STRESS SHIFT OF AN INSULATOR-METAL SWITCHING TEMPERATURE
A self-study guide with a model V₂O₃ crystal under uniaxial stress

Take a crystal that is insulating below a temperature Tc and metallic above it, and that changes its length when it switches. A load along that length does work during the switch, so it shifts the balance between the two phases and moves Tc. This guide derives the shift. At each "Predict" line, cover the text below it and write down your own answer before reading on.

The result to be derived is

dTc/dσ = −Tc v Δε / ΔH,

where σ is the tensile stress, v the molar volume, Δε the strain of the metal minus that of the insulator, and ΔH the molar heat absorbed when the insulator becomes metal.

STEP 1. PREMISES AND CONVENTIONS

Take one mole of formula units, here V₂O₃, shaped as a straight bar. Choose one reference state of the bar, with length L₀ and cross-section A₀. The molar volume in that state is v = A₀L₀.

A force F pulls on the two end faces along the bar. The stress is σ = F/A₀. It is positive in tension and negative in compression. The side faces carry no force, and the surrounding pressure is set to zero.

If the bar has length L, its strain is ε = (L − L₀)/L₀. The same L₀ is used for both phases. With the label i for the insulator and m for the metal, the transition strain is

Δε = εₘ − εᵢ = (Lₘ − Lᵢ)/L₀,

with both lengths taken at the same temperature and stress. A positive Δε means that the metal is longer along the load axis. Throughout, Δ in front of a quantity means metal minus insulator.

The physical premises are these:

(a) Each phase is homogeneous and has a definite molar energy u, entropy S and strain ε at given temperature T and stress σ. These functions are smooth.

(b) The crystal axes keep a fixed orientation to the load, and the insulator forms in one fixed orientation variant. Each phase therefore has a single axial strain at given T and σ.

(c) When both phases are present, they form slabs stacked along the bar. Each slab carries the same force F. The energy of the boundaries and the stresses from sideways misfit are left out of the model.

(d) The insulator is the stable phase just below Tc and the metal just above it. The switch has a nonzero latent heat.

(e) Tc is the equilibrium temperature, at which neither phase is favoured. Delays due to nucleation are outside the model.

STEP 2. THE WORK DONE BY THE LOAD

Predict: the bar lengthens by dL under the force F. How much work does the load do per mole, written in terms of σ, v and dε?

The work is force times displacement, F dL. The definitions give F = σA₀ and dL = L₀ dε. Hence

F dL = σA₀L₀ dε = vσ dε.

No small-strain approximation has entered, because stress and strain both refer to the same undeformed bar. The units agree as well: pascal times cubic metre per mole is joule per mole.

For a slow, reversible change inside one phase, the heat absorbed is T dS. The first law then reads

du = T dS + vσ dε.

The plus sign says that a tensile load gives energy to the crystal when the crystal lengthens.

STEP 3. THE QUANTITY THAT DECIDES WHICH PHASE IS STABLE

The experimenter sets T and σ, while u, S and ε adjust themselves. We need a function whose minimum marks equilibrium under these conditions.

Predict: in a fluid under pressure p one uses u − TS + pV. What replaces the term pV here, and with what sign?

Let the crystal undergo any change while it touches a heat bath at temperature T and carries a constant stress σ. Write δ for the change of a quantity during this process, and Q for the heat taken from the bath. The first law gives

δu = Q + vσ δε.

The second law gives

δS ≥ Q/T, or Q − T δS ≤ 0.

Now insert Q = δu − vσ δε into the second relation:

δu − vσ δε − T δS ≤ 0.

Since T and σ are constant, the left side is the change of a single function,

g = u − TS − vσε.

Thus g cannot increase in a spontaneous process at fixed T and σ. The term pV has been replaced by −vσε. The sign is negative because a pressure resists growth in volume, whereas a tensile stress assists growth in length.

STEP 4. WHEN DO THE TWO PHASES COEXIST?

Let a fraction x of the mole be metal and the rest insulator. By premise (c) the contributions add:

g(x) = (1 − x)gᵢ + x gₘ = gᵢ + x Δg, with Δg = gₘ − gᵢ.

Predict: for which sign of Δg does the whole bar become metallic, and what happens at Δg = 0?

The function g(x) is a straight line in x. If Δg < 0, it is lowest at x = 1, so the metal is stable. If Δg > 0, it is lowest at x = 0, so the insulator is stable. If Δg = 0, every fraction x has the same g, and the two phases coexist. The switching temperature at stress σ is therefore defined by

Δg(Tc, σ) = 0.

STEP 5. HOW g RESPONDS TO TEMPERATURE AND STRESS

Predict: differentiate g = u − TS − vσε. Which terms cancel once du from Step 2 is inserted?

The product rule gives

dg = du − T dS − S dT − vσ dε − vε dσ.

Insert du = T dS + vσ dε. The terms T dS cancel, and so do the terms vσ dε. What remains is

dg = −S dT − vε dσ.

This holds for each phase separately, with its own entropy and strain. Subtracting the insulator from the metal gives

d(Δg) = −ΔS dT − vΔε dσ.

The partial derivatives can be read off:

∂Δg/∂T = −ΔS and ∂Δg/∂σ = −vΔε.

The second one already carries a physical message. If the metal is longer, tension lowers Δg and so favours the metal. If the metal is shorter, tension raises Δg and favours the insulator.

STEP 6. FOLLOWING THE COEXISTENCE LINE

Change the stress by dσ and let the temperature follow by dTc so that the phases still coexist.

Predict: what is the value of d(Δg) along this path?

It is zero, because Δg = 0 at both ends of the small step. Hence

0 = −ΔS dTc − vΔε dσ.

If ΔS is not zero, we may divide by it:

dTc/dσ = −vΔε/ΔS.

The condition ΔS ≠ 0 also secures the existence of a smooth function Tc(σ) near the chosen point. This is the implicit function theorem applied to Δg(T, σ) = 0, since ∂Δg/∂T = −ΔS.

STEP 7. REPLACING ENTROPY BY HEAT

Entropy differences are expressed through the latent heat. Let the whole mole pass from insulator to metal at constant Tc and σ. Because Δg = 0, the passage can run reversibly. The absorbed heat is therefore

ΔH = Tc ΔS.

The first law gives the same amount. The energy change is Δu and the load supplies the work vσΔε, so the heat absorbed is Δu − vσΔε. Writing out Δg = 0 gives Δu − TcΔS − vσΔε = 0, which is again ΔH = TcΔS. So ΔH is the change of the enthalpy u − vσε at the prevailing stress, and it includes the work of the load.

Predict: what is the sign of ΔH for a crystal that becomes metallic on heating?

By premise (d), Δg is positive just below Tc and negative just above it. Its temperature derivative at Tc therefore cannot be positive, so −ΔS ≤ 0. The latent heat is nonzero, which excludes ΔS = 0. It follows that ΔS > 0 and ΔH > 0. Heat is absorbed on heating through the switch.

Insert ΔS = ΔH/Tc into the slope from Step 6:

dTc/dσ = −Tc v Δε / ΔH.

This is the uniaxial Clausius-Clapeyron relation. Here Tc, Δε and ΔH belong to the same point of the coexistence line, and v is the molar volume of the reference state. The heat ΔH and the volume v must refer to the same amount of substance, here one mole of V₂O₃ formula units.

STEP 8. READING THE SIGN

The factors Tc, v and ΔH are positive, so the sign of the slope is opposite to the sign of Δε.

Predict: fill in the direction of the shift for the four combinations of load and transition strain.

Metal longer (Δε > 0), tension: Tc falls.
Metal longer (Δε > 0), compression: Tc rises.
Metal shorter (Δε < 0), tension: Tc rises.
Metal shorter (Δε < 0), compression: Tc falls.

One rule covers all four lines: tension extends the temperature range of the phase that is longer along the load axis, and compression extends the range of the shorter one.

The relation does not depend on which phase is named first. If Δ were defined as insulator minus metal, Δε and ΔH would both change sign, and their ratio would stay the same. An error arises if one of them is taken on heating and the other on cooling.

STEP 9. A SECOND ROUTE: A CLOSED CYCLE

A cycle tests the sign without using g. Start with the insulator at the point (Tc, σ) of the coexistence line and perform four reversible operations:

1. Convert the insulator to metal at (Tc, σ).
2. Take the metal along the line to (Tc + dTc, σ + dσ).
3. Convert the metal back to insulator there.
4. Take the insulator along the line back to (Tc, σ).

Predict: what must the total heat and the total work add up to?

The crystal returns to its initial state, so its energy is unchanged. The sum of heat absorbed and work received is zero:

∮ T dS + ∮ vσ dε = 0.

Around a closed path the integral of d(TS) vanishes, so ∮ T dS = −∮ S dT. The temperature changes in operations 2 and 4. To first order these contribute Sₘ dTc and −Sᵢ dTc to ∮ S dT. Hence

∮ T dS = −ΔS dTc.

In the same way the integral of d(σε) vanishes, so ∮ vσ dε = −∮ vε dσ. The stress also changes in operations 2 and 4, which gives

∮ vσ dε = −vΔε dσ.

The energy balance becomes −ΔS dTc − vΔε dσ = 0. This is the equation of Step 6, with the same signs.

STEP 10. FROM A SLOPE TO A FINITE SHIFT

The slope holds at one point of the line. For a finite stress it must be integrated, and this needs a model of how ΔS and Δε vary.

Assume that ΔS is constant over the range considered. Let each phase stretch linearly under load, possibly with different compliances, so that

Δε(σ) = Δε₀ + ΔJ σ.

Here Δε₀ is the transition strain without load and ΔJ is the compliance of the metal minus that of the insulator. Both are taken as independent of temperature. These assumptions are compatible. Equality of the mixed second derivatives of Δg requires ∂ΔS/∂σ = v ∂Δε/∂T, and both sides are zero here.

Predict: integrate dTc/dσ = −vΔε/ΔS from zero stress, where Tc = T₀. Does the latent heat stay constant?

The integral is

Tc(σ) = T₀ − (v/ΔS)(Δε₀σ + ½ΔJσ²).

Multiplying by ΔS and writing ΔH₀ = T₀ΔS for the latent heat without load, we find

ΔH(σ) = Tc(σ)ΔS = ΔH₀ − v(Δε₀σ + ½ΔJσ²).

The latent heat changes with stress in the same proportion as Tc. The ratio Tc/ΔH in the slope formula therefore keeps the value T₀/ΔH₀ = 1/ΔS.

If the two compliances are equal, ΔJ = 0 and Δε = Δε₀ at every stress. The shift is then a straight line:

Tc(σ) = T₀(1 − vΔεσ/ΔH₀).

The bracket compares two energies per mole: the work vσΔε that the load does during the switch, and the latent heat without load.

The model also gives Δg away from the line. Integrating −ΔS dT − vΔε dσ from the point T = T₀, σ = 0, where Δg = 0, yields for equal compliances

Δg(T, σ) = ΔS(T₀ − T) − vΔεσ.

At a fixed temperature T the phases balance at the stress

σ* = ΔS(T₀ − T)/(vΔε), for Δε ≠ 0.

Stress can thus switch the crystal at constant temperature, provided that σ* lies within the applied range.

STEP 11. NUMERICAL ILLUSTRATION: A MODEL V₂O₃ CRYSTAL IN TENSION

Treat a V₂O₃ crystal as a model system that satisfies the premises above and has equal compliances in both phases. All its parameters are assumed, so the results describe the model:

Switching temperature without load: T₀ = 160 K (assumed).
Molar volume: v = 30 cm³/mol (assumed).
Latent heat without load, absorbed on heating: ΔH₀ = 2000 J/mol (assumed).
Transition strain along the load axis: Δε = −0.005 (assumed).

The negative strain means that the model metal is shorter along the chosen axis. The applied tensile stress is σ = 300 MPa.

Predict: does Tc rise or fall?

Tension favours the longer phase, which is the insulator here. Its temperature range must grow, so Tc rises. The slope at zero stress is

dTc/dσ = −T₀vΔε/ΔH₀ = 12 K/GPa.

In this model the slope is constant, and the shift at the applied stress is

Tc − T₀ = 3.60 K.

The loaded crystal switches at Tc = 163.6 K. Its latent heat has become ΔH = ΔH₀ − vΔεσ = 2045 J/mol.

Now hold the crystal at T = 162 K, which lies between the unloaded and the loaded switching temperatures.

Predict: which phase is stable before loading, and which after?

The entropy difference is ΔS = ΔH₀/T₀ = 12.5 J/(mol K). Without load,

Δg = ΔS(T₀ − T) = −25 J/mol,

which is negative, so the metal is stable. With the load,

Δg = ΔS(T₀ − T) − vΔεσ = 20 J/mol,

which is positive, so the insulator is stable. The balance tips at σ* = 167 MPa, below the applied stress. In equilibrium, pulling on this model crystal at constant temperature turns it from metal to insulator, and releasing the load turns it back.

Step 11 is drawn here as a phase diagram, with T₀ = 160 K, v = 30 cm³/mol, ΔH₀ = 2000 J/mol and Δε = −0.005 held fixed. The coexistence line Tc(σ) rises in a straight line with tension, with the metal stable above it and the insulator below. Loading at the constant temperature T = 162 K follows the horizontal line, which starts in the metal and passes into the insulator at σ* = 167 MPa.

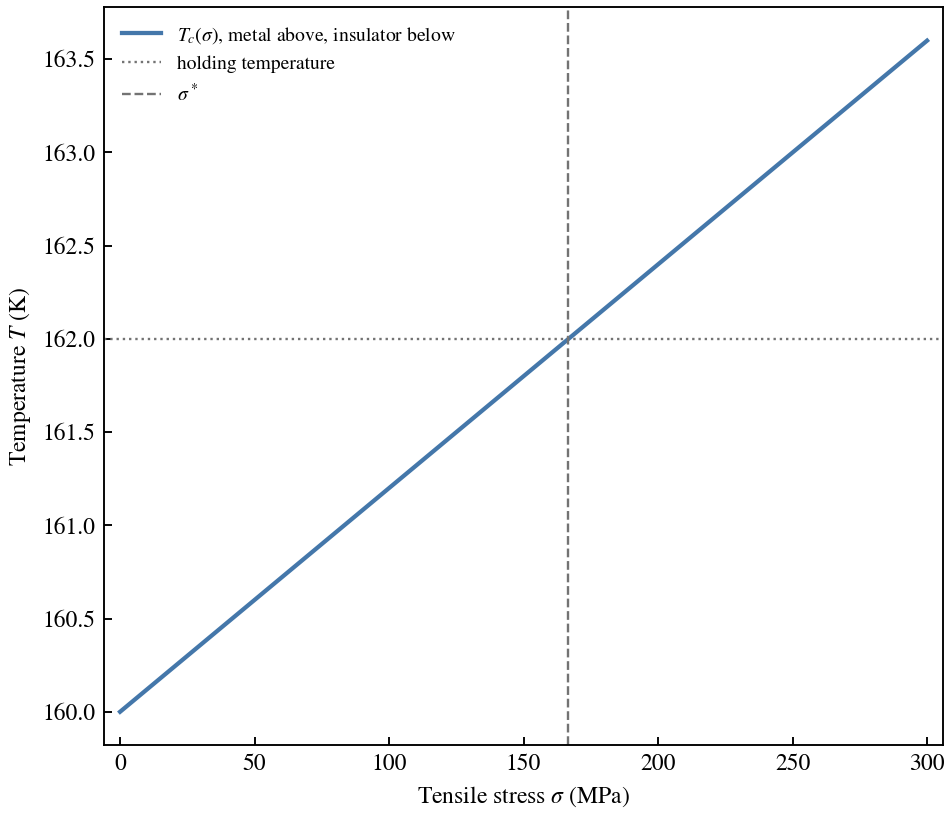

